\section{Reading a band offset from internal photoemission: GaAs into Al$_2$O$_3$}

Light excites electrons from the GaAs valence band, and some cross into the oxide conduction band. The photon-energy dependence of their yield contains two pieces of information: the barrier height, and the shape of the excited-carrier distribution near its upper edge. On this page both are inferred from one set of readings.

\subsection{Conventions and data}

The threshold $\phi$ is the energy of the oxide conduction-band edge minus that of the GaAs valence-band top, both at the interface. The yield $Y$ counts emitted electrons per million absorbed photons and is treated as a pure number. Photon energies are written $E=h\nu$.

The following readings were made for this exercise and rounded as data are. The sample temperature is 300\,K.

\begin{center}
\begin{tabular}{cc}
$E_i$ (eV) & $Y_i$ \\ \hline
3.9 & 0.112 \\
4.2 & 0.617 \\
4.5 & 1.91 \\
4.8 & 4.13 \\
5.1 & 7.98
\end{tabular}
\end{center}

Each yield has an independent Gaussian relative standard error $r=$ 3\,\%, rounding included. The photon-energy scale has a standard error $\delta=$ 10\,meV, common to all readings and independent of the yield errors.

\textbf{Task.} Decide which of two carrier distributions fits the readings: one that is flat and ends in a step, or one that rises linearly from zero at its upper edge. Then find $\phi$, the strength of the emission and the conduction-band offset, with their errors.

\subsection{From distribution to power law}

The model rests on these premises:
\begin{itemize}
\item The valence band is filled to its top, so the most energetic excited electrons lie at $E$ above that top.
\item At a depth $\varepsilon$ below this upper edge, the number of carriers reaching the interface per unit energy is $n\,\varepsilon^{s}$, with $s=0$ for the step and $s=1$ for the linear edge. This form holds down to the barrier, and $n$ does not depend on $E$.
\item A carrier with energy $\eta>0$ above the barrier escapes with probability $c\,\eta\le 1$. Below the barrier none escapes.
\item All carriers meet the same barrier $\phi$, without field-induced lowering.
\end{itemize}

A carrier at depth $\varepsilon$ has the excess energy $\eta=E-\phi-\varepsilon$. For $E>\phi$ the yield is therefore
\begin{equation}
Y=nc\int_0^{E-\phi}\varepsilon^{s}\,(E-\phi-\varepsilon)\,d\varepsilon
=\frac{nc\,(E-\phi)^{s+2}}{(s+1)(s+2)} .
\end{equation}
With $p=s+2$ and $g=nc$,
\begin{equation}
Y=\frac{g}{p(p-1)}\,(E-\phi)^p .
\end{equation}
The step gives $g(E-\phi)^2/2$ and the linear edge gives $g(E-\phi)^3/6$. The yield fixes the product $g$, but not $n$ and $c$ separately.

\subsection{Fitting a straight line}

Taking the $p$-th root makes the law linear:
\begin{equation}
z_i=Y_i^{1/p}=k\,(E_i-\phi),\qquad g=p(p-1)\,k^p .
\end{equation}
Since $\delta z_i/z_i=\delta Y_i/(pY_i)$ to first order, the standard error of $z_i$ is $r z_i/p$. The weights are thus proportional to $w_i=1/z_i^2$. Define
\begin{equation}
S=\sum_i w_i,\quad \bar E=\frac{\sum_i w_iE_i}{S},\quad
\bar z=\frac{\sum_i w_iz_i}{S},\quad D=\sum_i w_i(E_i-\bar E)^2 .
\end{equation}
Minimising $\sum_i w_i[z_i-k(E_i-\phi)]^2$ gives
\begin{equation}
k=\frac{1}{D}\sum_i w_i(E_i-\bar E)z_i,\qquad \phi=\bar E-\frac{\bar z}{k}.
\end{equation}
The misfit, in units of the reading errors, is
\begin{equation}
\chi^2=\frac{p^2}{r^2}\sum_i\left[1-\frac{k(E_i-\phi)}{z_i}\right]^2 .
\end{equation}

Five readings and two fitted parameters leave three degrees of freedom. If the law is right, then to leading order in $r$ the probability of a misfit at least this large is
\begin{equation}
Q=\operatorname{erfc}\sqrt{\frac{\chi^2}{2}}+\sqrt{\frac{2\chi^2}{\pi}}\;e^{-\chi^2/2}.
\end{equation}
We reject a law when $Q$ is below 1\,\%.

\begin{center}
\begin{tabular}{lccc}
Distribution & $p$ & fitted $\phi$ (eV) & $\chi^2$ \\ \hline
step & 2 & 3.725 & 119 \\
linear edge & 3 & 3.517 & 1.31
\end{tabular}
\end{center}

The square law fails this test. The cubic law passes, with $Q=$ 0.73. Of the two candidates, the readings select the distribution that rises linearly from its upper edge. Using the square law would have moved the threshold by 0.21\,eV, which exceeds the total error found below.

Which of the two laws do the readings follow over the whole range of photon energies? The plot shows the cube root of the yield against $E$, with each law drawn for its own fitted $k$ and $\phi$. The readings lie close to the straight line of the cubic law, whereas the curve of the square law starts at a higher threshold, passes above the reading at 4.2\,eV and falls below the one at 5.1\,eV.

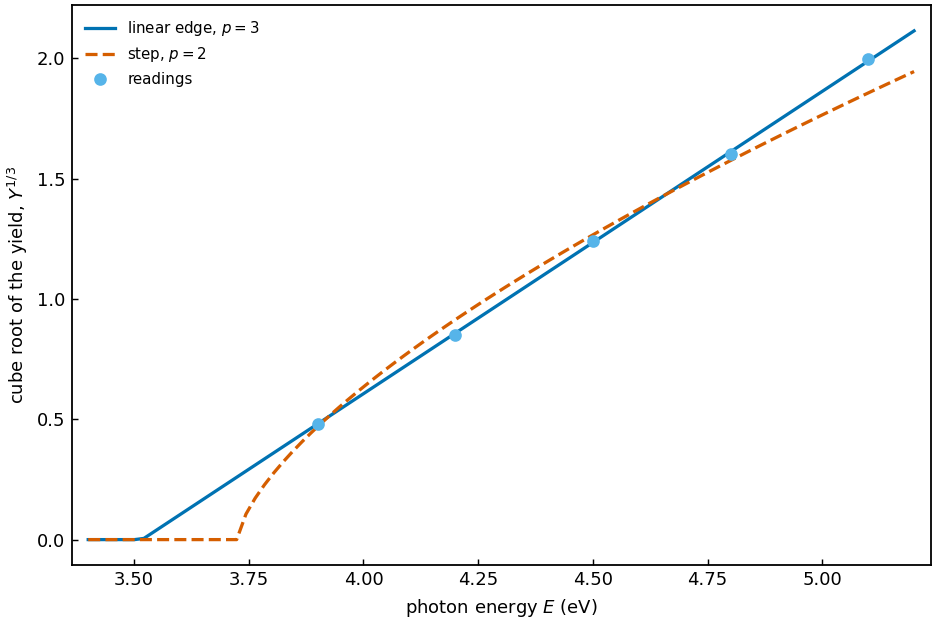

\subsection{How errors in the data carry through}

\textbf{Independent yield errors.} The fit satisfies $\sum_i w_i\rho_i=0$ and $\sum_i w_iE_i\rho_i=0$, where $\rho_i=z_i-k(E_i-\phi)$. A change of the weights enters these equations multiplied by $\rho_i$. Expanded about noise-free data, where every $\rho_i$ vanishes, it has no first-order effect, so the weights may be held fixed. Then
\begin{equation}
\operatorname{var}\bar z=\frac{r^2}{p^2S},\qquad
\operatorname{var}k=\frac{r^2}{p^2D},\qquad
\operatorname{cov}(\bar z,k)=\frac{r^2}{p^2SD}\sum_i w_i(E_i-\bar E)=0 .
\end{equation}
Differentiating $\phi=\bar E-\bar z/k$ and using $\bar z/k=\bar E-\phi$,
\begin{equation}
\delta\phi=\frac{1}{k}\left[-\delta\bar z+(\bar E-\phi)\,\delta k\right],
\end{equation}
and hence
\begin{equation}
\sigma_\phi=\frac{r}{pk}\sqrt{\frac1S+\frac{(\bar E-\phi)^2}{D}} .
\end{equation}
The first term is the error of the line's height at $\bar E$. The second is the error of its slope, carried over the distance from $\bar E$ down to the threshold. For the strength, $\delta g/g=p\,\delta k/k$ gives
\begin{equation}
\frac{\sigma_g}{g}=\frac{r}{k\sqrt D}.
\end{equation}

\textbf{Common yield factor.} If every $Y_i$ is multiplied by $\lambda$, every $z_i$ and $k$ are multiplied by $\lambda^{1/p}$. The threshold and $\chi^2$ stay the same, while $g$ is multiplied by $\lambda$. An error in the absolute yield calibration therefore does not enter the band offset.

\textbf{Common photon-energy shift.} If every $E_i$ moves by the same amount, $\phi$ moves by that amount, and $k$, $g$ and $\chi^2$ do not change. The two independent contributions to the threshold error combine as
\begin{equation}
\sigma_{\rm tot}=\sqrt{\sigma_\phi^2+\delta^2}.
\end{equation}

\subsection{Result}

For the cubic law the yield errors give $\sigma_\phi=$ 6.3\,meV. Adding the energy-scale error,
\begin{equation}
\phi=(3.517\pm 0.012)\ \mathrm{eV}.
\end{equation}
The strength is $g=$ 11.9 $\pm$ 0.3 electrons per million photons per eV$^3$, where the error comes from the independent yield errors.

The threshold starts at the valence-band top, so the conduction-band offset follows by subtracting the GaAs gap:
\begin{equation}
\Delta E_c=\phi-E_g .
\end{equation}
With the compiled value $E_g=$ 1.42\,eV at 300\,K (Wing 2021),
\begin{equation}
\Delta E_c=(2.097\pm 0.012)\ \mathrm{eV},
\end{equation}
where the oxide edge lies above the GaAs conduction-band edge. The stated error takes the gap as given. An error $\delta E_g$ in the gap would change the offset by $-\delta E_g$ and leave $\phi$ unchanged.